\section*{Activationless hopping: limits and scaling}

\textbf{Student:} Hopping between localised levels costs energy. At $T=0$ there are no phonons to absorb, so why should any current flow?

\textbf{Lecturer:} The field pays. Let $e>0$, let $E$ be the field strength, and let $x$ point along the electric force. A carrier that moves by $x$ gains $eEx$ and emits the surplus as phonons. Wave functions fall as $\exp(-r/a)$, so the rate carries $\exp(-2r/a)$. Measure each level $\varepsilon$ from the local Fermi level, which tilts with the field, and take the density of states
\begin{equation}
g(\varepsilon)=g_s|\varepsilon|^s ,\qquad s=0,1,2,\dots
\end{equation}
in $d$ dimensions.

\textbf{Student:} Then dimensional analysis gives the current law at once?

\textbf{Lecturer:} It gives the variable. At $T=0$ the quantities $g_s$, $a$ and $eE$ form one dimensionless group, $g_sa^d(eEa)^{s+1}$. The power needs a count: within range $r$ there must be about one reachable empty state, $g_s\,r^d(eEr)^{s+1}\sim 1$. Hence
\begin{equation}
j\sim\exp\left[-\left(\frac{E_0}{E}\right)^{p}\right],\qquad p=\frac{s+1}{s+d+1}.
\end{equation}
A flat density, $s=0$, gives $p=1/(d+1)$. The Efros--Shklovskii gap for unscreened Coulomb interaction in $d=3$ has $s=2$ and gives $p=1/2$.

\subsection*{The effective temperature}

\textbf{Student:} People attach a temperature to this. To what, if $T=0$?

\textbf{Lecturer:} To a tunnelling factor. To reach a level $\delta$ above the local Fermi level, a carrier starting at that level must travel at least $x=\delta/(eE)$ along the force. The factor is
\begin{equation}
\exp\left(-\frac{2x}{a}\right)=\exp\left(-\frac{\delta}{kT_{\mathrm{eff}}}\right),\qquad kT_{\mathrm{eff}}=\frac{eEa}{2}.
\end{equation}

\textbf{Student:} So I may put $T_{\mathrm{eff}}$ into the Ohmic hopping law?

\textbf{Lecturer:} Let us test that with both $T$ and $E$ present, in $d=3$. Give a hop the cost $2r/a+\max(\varepsilon-eEx,0)/kT$, and let $N(u)$ count the empty states, $\varepsilon>0$, with cost below $u$. The premises are that $j$ varies as $e^{-u}$ apart from its prefactor, that $N(u)=N_c$ with the same constant $N_c$ at all $E$ and $T$, and that the phonons stay at $T$. With $r=(ua/2)\rho$, $\eta=\cos\theta$ and $f=T_{\mathrm{eff}}/T$,
\begin{equation}
N=\frac{2\pi g_s}{s+1}(kTu)^{s+1}\left(\frac{ua}{2}\right)^3
\int_{-1}^{1}\!d\eta\int_0^1\!d\rho\,\rho^2\,[1-\rho+f\rho\eta]_+^{\,s+1},
\end{equation}
where $[z]_+=\max(z,0)$. For $\eta>0$, expand the bracket in powers of $f$ and use beta integrals. For $\eta<0$ the bracket vanishes at $\rho=1/(1+f|\eta|)$, and the $\rho$ integral is proportional to $(1+f|\eta|)^{-3}$. Divided by its value at $f=0$, the double integral becomes
\begin{equation}
R_s(f)=\sum_{k=0}^{s+1}\frac{k+2}{4}f^k+\frac{2+f}{4(1+f)^2}.
\end{equation}
The condition $N(u)=N_c$ then yields
\begin{equation}
u=u_0R_s^{-1/(s+4)},\quad u_0=\left(\frac{T_0}{T}\right)^{\frac{s+1}{s+4}},\quad
(kT_0)^{s+1}=\frac{(s+4)!\,N_c}{\pi\,s!\,g_sa^3}.
\end{equation}

\subsection*{Large and small fields}

\textbf{Student:} And the limit $T\to0$?

\textbf{Lecturer:} For $f\gg1$ the top two powers of $R_s$ give
\begin{equation}
u=u_E\left[1-\frac{s+2}{(s+3)(s+4)}\frac{T}{T_{\mathrm{eff}}}+\dots\right],\qquad
u_E=\left(\frac{E_0}{E}\right)^{\frac{s+1}{s+4}},
\end{equation}
\begin{equation}
eE_0a=2\left(\frac{4}{s+3}\right)^{1/(s+1)}kT_0 .
\end{equation}
So $eE_0a\sim kT_0$, and $u$ stays finite as $T\to0$: the hop is activationless. Your substitution reproduces $u_E$ if you insert $[(s+3)/4]^{1/(s+1)}T_{\mathrm{eff}}$. That is $\frac34T_{\mathrm{eff}}$ for $s=0$ and $(5/4)^{1/3}T_{\mathrm{eff}}$ for $s=2$. The scale is right, but the factor depends on the density of states.

\textbf{Student:} For small $f$ I expand $R_s$ and find no linear term. Does Ohm's law therefore survive until $T_{\mathrm{eff}}\sim T$?

\textbf{Lecturer:} Your expansion is correct:
\begin{equation}
u=u_0\left[1-\frac{c_s}{s+4}f^2+\dots\right],\qquad c_0=1,\quad c_{s\ge1}=2 .
\end{equation}
Your conclusion fails, because a current is a difference of forward and backward hops. Average the hop length at $E=0$ over the states whose cost equals $u_0$:
\begin{equation}
L=\frac{ua}{2}\,\frac{\int_0^1\rho^3(1-\rho)^s\,d\rho}{\int_0^1\rho^2(1-\rho)^s\,d\rho}\bigg|_{u=u_0}=\frac{3}{s+4}\,\frac{u_0a}{2}.
\end{equation}
Now let links of length $L$, aligned with the field, carry the current. One site lies at its local Fermi level, the other at $\varepsilon\gg kT$ above its own. Uphill hops carry a Boltzmann factor, and downhill hops carry none. Put $y=eEL/kT$, with $eEL<\varepsilon$. If the lower site is upstream, the net flux is proportional to $e^{-\varepsilon/kT}(e^y-1)$. For the mirror-image link it is proportional to $e^{-\varepsilon/kT}(1-e^{-y})$. With equal numbers of both,
\begin{equation}
j\propto e^{-\varepsilon/kT}\sinh y=e^{-\varepsilon/kT}\,y\left(1+\frac{y^2}{6}+\dots\right).
\end{equation}

\textbf{Student:} So that fails at $y\sim1$. In terms of $T_{\mathrm{eff}}$?

\textbf{Lecturer:} Since $y=2Lf/a$, the condition $y=1$ means $T_{\mathrm{eff}}/T=a/(2L)=(s+4)/(3u_0)$. The link correction grows as $u_0^2f^2$, the shift of $u$ as $u_0f^2$, so the link correction dominates for large $u_0$.

\subsection*{Where the crossovers lie}

\textbf{Lecturer:} There are two fields. Ohm's law fails near $E_\Omega$, and the two limiting exponents meet, $u_0=u_E$, at $E_\times$:
\begin{equation}
E_\Omega=\frac{kT}{eL},\qquad
E_\times=\frac{2kT}{ea}\left(\frac{4}{s+3}\right)^{1/(s+1)} .
\end{equation}
On cooling, $E_\times\propto T$ but $E_\Omega\propto T^{1+p}$, so the interval between them widens on a logarithmic scale. At fixed $g_s$, $N_c$ and $T$, a larger $a$ lowers both: $E_\times\propto a^{-1}$ and $E_\Omega\propto a^{-p}$.

\textbf{Student:} Give me numbers for a neutron-doped germanium thermistor.

\textbf{Lecturer:} Take a model of one at 0.05 K, with $s=2$, an assumed decay length $a=$ 100 nm and an assumed $T_0=$ 20 K. Then $u_0=$ 20 and $L=$ 500 nm. The fields are $E_\Omega=$ 8.62 V/m, $E_\times=$ 80.0 V/m and $E_0=$ 3.20 × 10⁴ V/m. Three chosen fields, one below $E_\Omega$, one between the crossovers and one above $E_\times$, give:

\begin{center}
\begin{tabular}{cccc}
$E$ (V/m) & $T_{\mathrm{eff}}$ (K) & $u$ & $u_E$\\
\hline
5 & 0.00290 & 20.0 & 80.0\\
40 & 0.0232 & 18.7 & 28.3\\
1000 & 0.580 & 5.59 & 5.66
\end{tabular}
\end{center}

\textbf{Student:} In the last row, what would further cooling do?

\textbf{Lecturer:} At that fixed field, cooling to $T=0$ raises $u$ by 0.067, which multiplies $e^{-u}$ by 0.936. In the Ohmic regime, $u_0$ diverges as $T\to0$ and $e^{-u_0}$ vanishes.

The exponent $u$ is still almost equal to $u_0$ at $E_\Omega$, and it approaches $u_E$ only above $E_\times$, where the two limits cross. The plot shows $u$ and both limits against $E$ for the model thermistor, with $s=2$, $T=$ 0.05 K, $a=$ 100 nm and $T_0=$ 20 K held fixed.

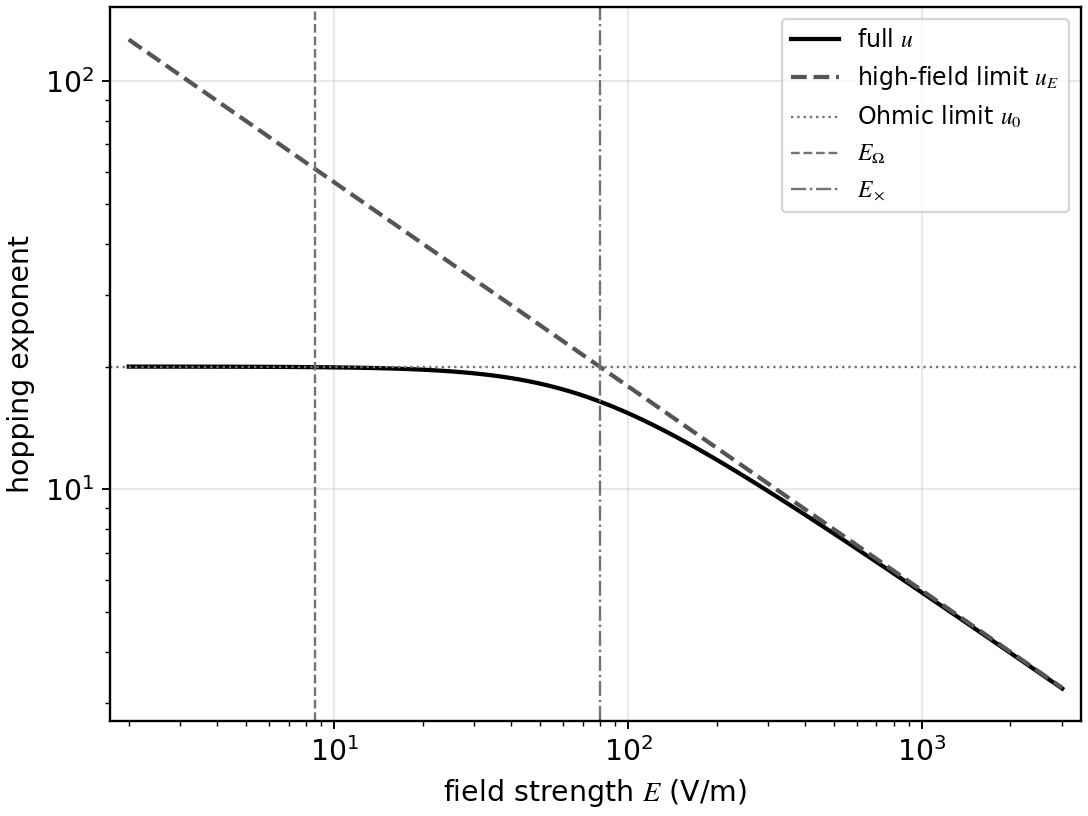

\textbf{Student:} And at $E_\Omega$ itself, is $T_{\mathrm{eff}}$ close to $T$?

\textbf{Lecturer:} No. There $T_{\mathrm{eff}}/T=$ 0.100, while $\sinh y$ exceeds $y$ by 17.5 percent. The voltage across a whole hop decides when Ohm's law fails; the voltage across half a decay length sets $T_{\mathrm{eff}}$.